\section*{The Bragg condition with refraction for a bilayer stack}

The period at which a multilayer reflects a given wavelength is set by the phase that the wave gathers inside the layers, where it is refracted. We derive this period from Maxwell's equations, to first order in the optical constants. At each prompt, write down your answer before you read on.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Vacuum fills $z<0$. The half-space $z>0$ holds alternating layers A and B of thicknesses $d_A$ and $d_B$, with flat, sharp interfaces. The period is $d=d_A+d_B$, and $G=d_A/d$ lies between 0 and 1.
\item Each layer $j=A,B$ is homogeneous, linear, isotropic and nonmagnetic, with real refractive index $n_j=1-\delta_j$. Absorption is added in Step 7.
\item A plane wave of vacuum wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$ arrives in the $xz$ plane. The grazing angle $\theta$ is measured in vacuum from the surface, so the angle off normal is $\alpha=\pi/2-\theta$. In TE (s) polarisation the electric field points along $y$; in TM (p) polarisation the magnetic field does.
\item Refraction is weak: $|\delta_j|\ll\sin^2\theta$. The symbol $O(\delta^2)$ denotes terms of second and higher order in the decrements at fixed $\theta$, $G$ and reflection order.
\end{enumerate}

\subsection*{Step 1. The phase across one period}

\begin{quote}
\textbf{Predict.} Which component of the wave vector is the same in every layer? What does a positive decrement do to the other component?
\end{quote}

The boundary conditions must hold at every $x$, so all fields share the tangential wavenumber $k\cos\theta$ of the incident wave. This is Snell's law. Write $E_y$ for TE, or $H_y$ for TM, as $u(z)\,e^{ikx\cos\theta-i\omega t}$. In layer $j$ the Helmholtz equation with wavenumber $n_jk$ becomes
\begin{equation}\label{eq:wave}
u''+k^2w_j^2u=0,\qquad
w_j=\sqrt{n_j^2-\cos^2\theta}=\sqrt{\sin^2\theta-2\delta_j+\delta_j^2}.
\end{equation}
By premise 4, $w_j$ is real, and we take it positive. Expanding the root gives
\begin{equation}\label{eq:wlin}
w_j=\sin\theta-\frac{\delta_j}{\sin\theta}+O(\delta^2).
\end{equation}
A positive decrement therefore reduces the normal wavenumber $kw_j$ below its vacuum value $k\sin\theta$.

One passage through layer $j$ adds the phase $\varphi_j=kw_jd_j$. One passage through a period adds
\begin{equation}\label{eq:phase}
\Phi=\varphi_A+\varphi_B=kdW,\qquad W=Gw_A+(1-G)w_B.
\end{equation}
A wave reflected one period deeper crosses that period twice and gains the phase $2\Phi$. Singly reflected waves from successive periods are thus in phase when $\Phi=m\pi$, with $m$ a positive integer. This is our candidate for the Bragg condition. Steps 2 to 4 test it with all multiple reflections included.

\subsection*{Step 2. Carrying the field through a period}

\begin{quote}
\textbf{Predict.} The function $u$ is continuous at an interface. Is $u'$ continuous too, in both polarisations?
\end{quote}

The tangential electric and magnetic fields are continuous. For TE, Faraday's law gives $H_x\propto u'$. For TM, the Amp\`ere--Maxwell law gives $E_x\propto u'/n_j^2$, so here it is $u'/n_j^2$ that is continuous. To treat both cases together, define
\begin{equation}\label{eq:adm}
v=\frac{u'}{k\eta_j},\qquad Y_j=\frac{w_j}{\eta_j},\qquad
\eta_j=\begin{cases}1&\text{TE},\\ n_j^2&\text{TM}.\end{cases}
\end{equation}
The pair $(u,v)$ passes unchanged through every interface.

Let it have the values $(u_0,v_0)$ at the top of a layer. At a depth $\zeta$ below that top, the solution of \eqref{eq:wave} is $u=u_0\cos(kw_j\zeta)+(v_0/Y_j)\sin(kw_j\zeta)$. Differentiating gives $v=-Y_ju_0\sin(kw_j\zeta)+v_0\cos(kw_j\zeta)$. At $\zeta=d_j$ the pair has therefore been multiplied by
\begin{equation}\label{eq:matrix}
M_j=\begin{pmatrix}\cos\varphi_j&Y_j^{-1}\sin\varphi_j\\ -Y_j\sin\varphi_j&\cos\varphi_j\end{pmatrix},
\qquad \det M_j=1.
\end{equation}
A full period multiplies it by $M=M_BM_A$, which also has determinant 1. Adding the two diagonal elements of this product gives the half-trace
\begin{equation}\label{eq:trace}
X=\tfrac12\operatorname{tr}M=\cos\varphi_A\cos\varphi_B-\frac12\left(\frac{Y_A}{Y_B}+\frac{Y_B}{Y_A}\right)\sin\varphi_A\sin\varphi_B.
\end{equation}

\subsection*{Step 3. When the stack is a mirror}

\begin{quote}
\textbf{Predict.} After $N$ periods the pair has been multiplied by $M^N$. For which values of $X$ does the field die away with depth?
\end{quote}

The eigenvalues $\mu$ of $M$ obey
\begin{equation}\label{eq:eigen}
\mu^2-2X\mu+1=0,\qquad \mu=X\pm\sqrt{X^2-1}.
\end{equation}
For $|X|<1$ both have modulus 1, and the corresponding waves extend through the stack without decay. For $|X|>1$ both are real, with product 1. One solution then grows with depth and the other decays, and a bounded field must be the decaying one.

The time-averaged energy flux along $z$ is proportional to $\operatorname{Im}(u^*v)$. Inside a layer $u'=k\eta_jv$ and $v'=-kw_j^2u/\eta_j$, so
\begin{equation}\label{eq:flux}
(u^*v)'=k\eta_j|v|^2-\frac{kw_j^2}{\eta_j}|u|^2
\end{equation}
is real. The flux is therefore constant within each layer, and it is continuous at the interfaces. For the decaying solution it tends to zero with depth, so it is zero everywhere: all the incident power is reflected. An interval in which $|X|>1$ is called a \emph{stop band}. We define the Bragg period as the centre of a stop band when $d$ is varied at fixed $\lambda$, $\theta$ and $G$.

\subsection*{Step 4. Locating the stop band}

For a wave passing from B into A at a single interface, let $r$ and $t$ be the reflected and transmitted amplitudes of $u$. Continuity requires $1+r=t$ and $Y_B(1-r)=Y_At$, whence
\begin{equation}\label{eq:r}
r=\frac{Y_B-Y_A}{Y_B+Y_A},\qquad
\frac12\left(\frac{Y_A}{Y_B}+\frac{Y_B}{Y_A}\right)=\frac{1+r^2}{1-r^2}.
\end{equation}
Equation \eqref{eq:wlin} and $n_j^{-2}=1+2\delta_j+O(\delta^2)$ give $Y_j=\sin\theta\,(1-P\delta_j/\sin^2\theta)+O(\delta^2)$, where $P=1$ for TE and $P=1-2\sin^2\theta=\cos2\theta$ for TM. Hence
\begin{equation}\label{eq:rlin}
r=\frac{P(\delta_A-\delta_B)}{2\sin^2\theta}+O(\delta^2),
\end{equation}
and $|r|\ll1$ by premise 4. Insert \eqref{eq:r} into \eqref{eq:trace} and use the addition theorem for the cosine:
\begin{equation}\label{eq:X}
X=\frac{\cos\Phi-r^2\cos(\varphi_A-\varphi_B)}{1-r^2}.
\end{equation}

\begin{quote}
\textbf{Predict.} The interfaces enter \eqref{eq:X} through $r^2$. Is the width of the stop band of first or of second order in $r$? Does its centre move away from $\Phi=m\pi$ at first order?
\end{quote}

Write $\Phi=m\pi+\varepsilon$ with $|\varepsilon|\le\pi/2$. Then $\varphi_A-\varphi_B=2\varphi_A-m\pi-\varepsilon$, and both cosines in \eqref{eq:X} acquire a factor $(-1)^m$:
\begin{equation}\label{eq:Xeps}
(-1)^mX=\frac{\cos\varepsilon-r^2\cos(2\varphi_A-\varepsilon)}{1-r^2}.
\end{equation}
Since $\cos\varepsilon\ge0$, this is at least $-r^2/(1-r^2)$, which exceeds $-1$. A stop band therefore requires $(-1)^mX>1$. Subtract 1 and apply $1-\cos a=2\sin^2(a/2)$ to both cosines:
\begin{equation}\label{eq:gap}
(-1)^mX-1=\frac{2\left[r^2\sin^2(\varphi_A-\varepsilon/2)-\sin^2(\varepsilon/2)\right]}{1-r^2}.
\end{equation}
At $\varepsilon=0$ the right side is positive provided $r\sin\varphi_A\ne0$, so the candidate of Step 1 lies inside the band. The edges are the zeros of the right side:
\begin{equation}\label{eq:edges}
\sin(\varepsilon/2)=\pm\left|r\sin(\varphi_A-\varepsilon/2)\right|.
\end{equation}

At an edge $|\sin(\varepsilon/2)|\le|r|$, so $\varepsilon$ is at most of first order in the decrements. Moreover $\varphi_A=(Gw_A/W)(m\pi+\varepsilon)$ differs from $m\pi G$ by first-order terms. The sine on the right of \eqref{eq:edges} is already multiplied by $r$, so replacing its argument by $m\pi G$ makes a second-order change. The two edges are thus
\begin{equation}\label{eq:edgelin}
\varepsilon_\pm=\pm2\,|r\sin(m\pi G)|+O(\delta^2).
\end{equation}
By \eqref{eq:rlin}, the width $\varepsilon_+-\varepsilon_-$ is of first order in the decrements provided $P(\delta_A-\delta_B)\sin(m\pi G)\ne0$. The first-order parts of the two edges are opposite, so their midpoint is $\varepsilon=0$ up to $O(\delta^2)$. Since $\Phi$ is proportional to $d$, the centre of the band in $d$ obeys $\Phi=m\pi$ to the same order. With \eqref{eq:phase} this reads
\begin{equation}\label{eq:sum}
m\lambda=2dW=2\,(d_Aw_A+d_Bw_B).
\end{equation}

\subsection*{Step 5. From two square roots to one}

\begin{quote}
\textbf{Predict.} $W$ is a weighted mean of two square roots. At what order in the decrements does it differ from the square root of the weighted mean of $w_j^2$?
\end{quote}

Square $W$, and use $G^2=G-G(1-G)$ and $(1-G)^2=(1-G)-G(1-G)$:
\begin{equation}\label{eq:variance}
W^2=Gw_A^2+(1-G)w_B^2-G(1-G)(w_A-w_B)^2.
\end{equation}
By \eqref{eq:wlin}, $w_A-w_B=-(\delta_A-\delta_B)/\sin\theta+O(\delta^2)$, so the last term is of second order. Now insert $w_j^2$ from \eqref{eq:wave} and define the thickness-weighted decrement
\begin{equation}\label{eq:D}
D=G\delta_A+(1-G)\delta_B.
\end{equation}
The result is
\begin{equation}\label{eq:W2}
W^2=\sin^2\theta-2D+\left[G\delta_A^2+(1-G)\delta_B^2-G(1-G)(w_A-w_B)^2\right].
\end{equation}
The bracket is $O(\delta^2)$, the order already dropped in Step 4. Dropping it and substituting in \eqref{eq:sum} gives the \textbf{Bragg condition with refraction}:
\begin{equation}\label{eq:bragg}
\boxed{\,m\lambda=2d\sin\theta\,\sqrt{1-\frac{2D}{\sin^2\theta}}\,}
\end{equation}
Under premises 1 to 4 it gives the centre of the stop band of order $m$, to first order in the decrements. It does not contain $P$, so to this order TE and TM waves share the same Bragg period.

\subsection*{Step 6. The shift compared with the band width}

\begin{quote}
\textbf{Predict.} Suppose you ignore refraction and choose $d_0=m\lambda/(2\sin\theta)$. Does that period still fall inside the stop band?
\end{quote}

Solve \eqref{eq:bragg} for $d$ and expand:
\begin{equation}\label{eq:period}
d=\frac{m\lambda}{2\sqrt{\sin^2\theta-2D}},\qquad
\frac{d-d_0}{d_0}=\frac{D}{\sin^2\theta}+O(\delta^2).
\end{equation}
A phase offset $\varepsilon$ corresponds to a relative change of period $\varepsilon/(m\pi)$. Equations \eqref{eq:rlin} and \eqref{eq:edgelin} then give the half-width $\Delta d$ of the band:
\begin{equation}\label{eq:width}
\frac{\Delta d}{d_0}=\frac{|P(\delta_A-\delta_B)\sin(m\pi G)|}{m\pi\sin^2\theta}+O(\delta^2).
\end{equation}
Take $\delta_A>\delta_B\ge0$. Because $|P|\le1$ and $|\sin(m\pi G)|<m\pi G$, the first-order half-width in \eqref{eq:width} is less than $G(\delta_A-\delta_B)/\sin^2\theta$. The shift in \eqref{eq:period} is at least this large, since $D=G(\delta_A-\delta_B)+\delta_B$. To first order, therefore, $d_0$ lies below the stop band in both polarisations.

\subsection*{Step 7. Adding absorption}

\begin{quote}
\textbf{Predict.} Let $n_j=1-\delta_j+i\beta_j$, with $0\le\beta_j\ll\sin^2\theta$. Does $\beta_j$ change the phase per period at first order?
\end{quote}

Equation \eqref{eq:wlin} holds with $\delta_j$ replaced by $\delta_j-i\beta_j$. With $\bar\beta=G\beta_A+(1-G)\beta_B$, and to first order in all the optical constants,
\begin{equation}\label{eq:abs}
\Phi=kd\left(\sin\theta-\frac{D}{\sin\theta}+i\,\frac{\bar\beta}{\sin\theta}\right).
\end{equation}
The round-trip factor $e^{2i\Phi}$ now has the modulus $\exp(-2kd\bar\beta/\sin\theta)$, while its phase is unchanged. For an absorbing stack we define the Bragg condition as the phase-matching condition $\operatorname{Re}\Phi=m\pi$, rather than by the maximum of the reflectance. So defined, it is again \eqref{eq:bragg} to first order.

\subsection*{Numerical illustration: a graded collector}

Consider a model of a Mo/Si collector for $\lambda=13.5$ nm in order $m=1$. The local angle of incidence runs from $\alpha=5^\circ$ to $35^\circ$ off normal, and the period is graded along the surface to follow it. We treat each patch as a flat, laterally uniform stack lit by a plane wave at the local angle.

We assume lossless layers with $\delta_A=0.08$ for the layer in the role of Mo and $\delta_B=0.001$ for the layer in the role of Si, and we assume $G=0.4$ everywhere. The results below belong to this model. Equation \eqref{eq:D} gives $D=0.0326$.

\begin{quote}
\textbf{Predict.} At which end of the range is the relative correction larger? Could you correct the whole profile $d_0(\alpha)$ with one scale factor?
\end{quote}

Use \eqref{eq:period} with $\sin\theta=\cos\alpha$. At $\alpha=35^\circ$ we have $\sin^2\theta=0.6710$ and $\sqrt{\sin^2\theta-2D}=0.7783$. Hence $d=8.672$ nm, against $d_0=8.240$ nm.

The table repeats this at four angles. As a check it also lists the band edges without any expansion in the decrements. They follow by solving \eqref{eq:edges} numerically with $\varphi_A=(Gw_A/W)(\pi+\varepsilon)$ and converting each root to the period $\lambda(1+\varepsilon/\pi)/(2W)$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\alpha$ (degrees) & $d_0$ (nm) & $d$ (nm) & TE band (nm) & TM band (nm)\\
\hline
5 & 6.776 & 7.010 & 6.833 to 7.178 & 6.836 to 7.175\\
15 & 6.988 & 7.246 & 7.051 to 7.431 & 7.079 to 7.404\\
25 & 7.448 & 7.762 & 7.524 to 7.991 & 7.616 to 7.901\\
35 & 8.240 & 8.672 & 8.344 to 8.994 & 8.579 to 8.762\\
\hline
\end{tabular}
\end{center}

At each listed angle $d$ lies inside both bands and $d_0$ lies below both. The largest relative difference between $d$ and the midpoint of any of the eight bands is 0.066\%.

The correction $(d-d_0)/d_0$ grows from 3.46\% at $5^\circ$ to 5.24\% at $35^\circ$, so no single scale factor reproduces the profile. Scaling $d_0(\alpha)$ to match $d$ at $5^\circ$ would give 8.525 nm at $35^\circ$, which is below the TM band there. The grading that follows the Bragg condition in this model is $d(\alpha)=\lambda/\bigl(2\sqrt{\cos^2\alpha-2D}\bigr)$, rising from 7.010 nm to 8.672 nm across the collector.

The period $d$ is plotted against $\alpha$ together with $d_0$ and the band edges from \eqref{eq:edges}, for $\lambda=13.5$ nm, $m=1$, $G=0.4$, $\delta_A=0.08$ and $\delta_B=0.001$. Over the whole range $d$ runs close to the middle of both stop bands, while $d_0$ stays below them. The two bands almost coincide near normal incidence, and the TM band narrows inside the TE band as $\alpha$ grows and $|P|=|\cos2\theta|$ falls.

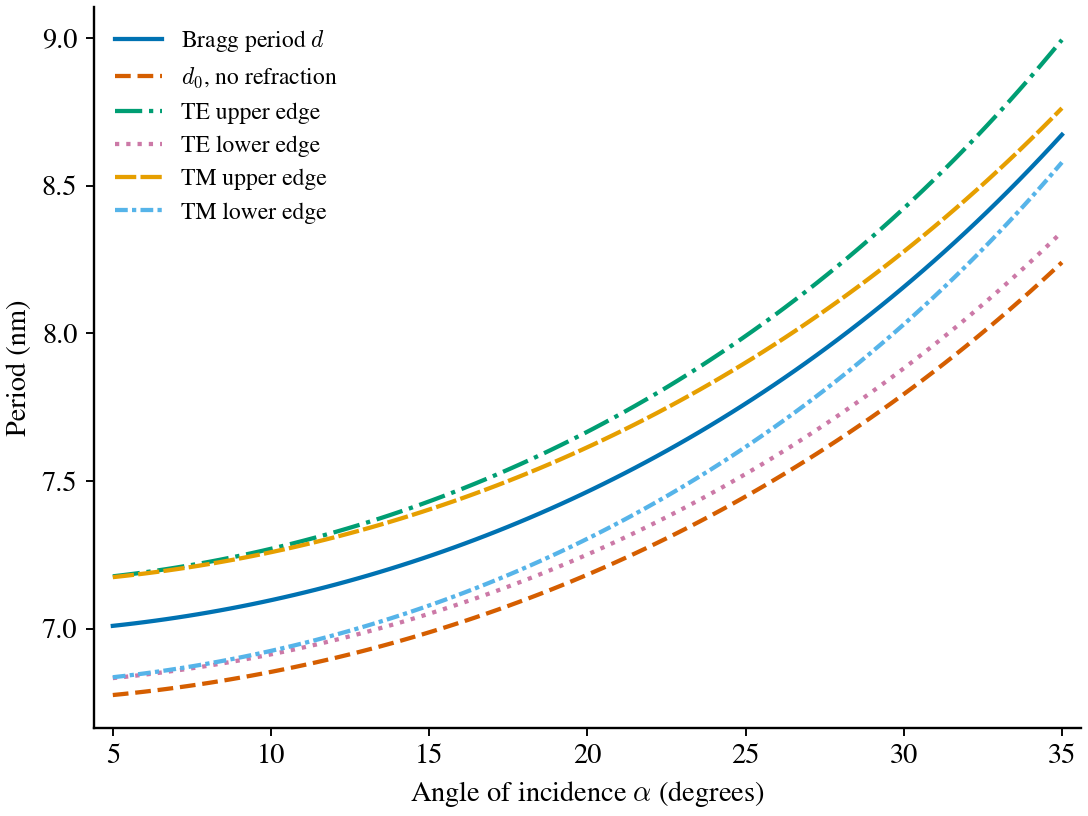

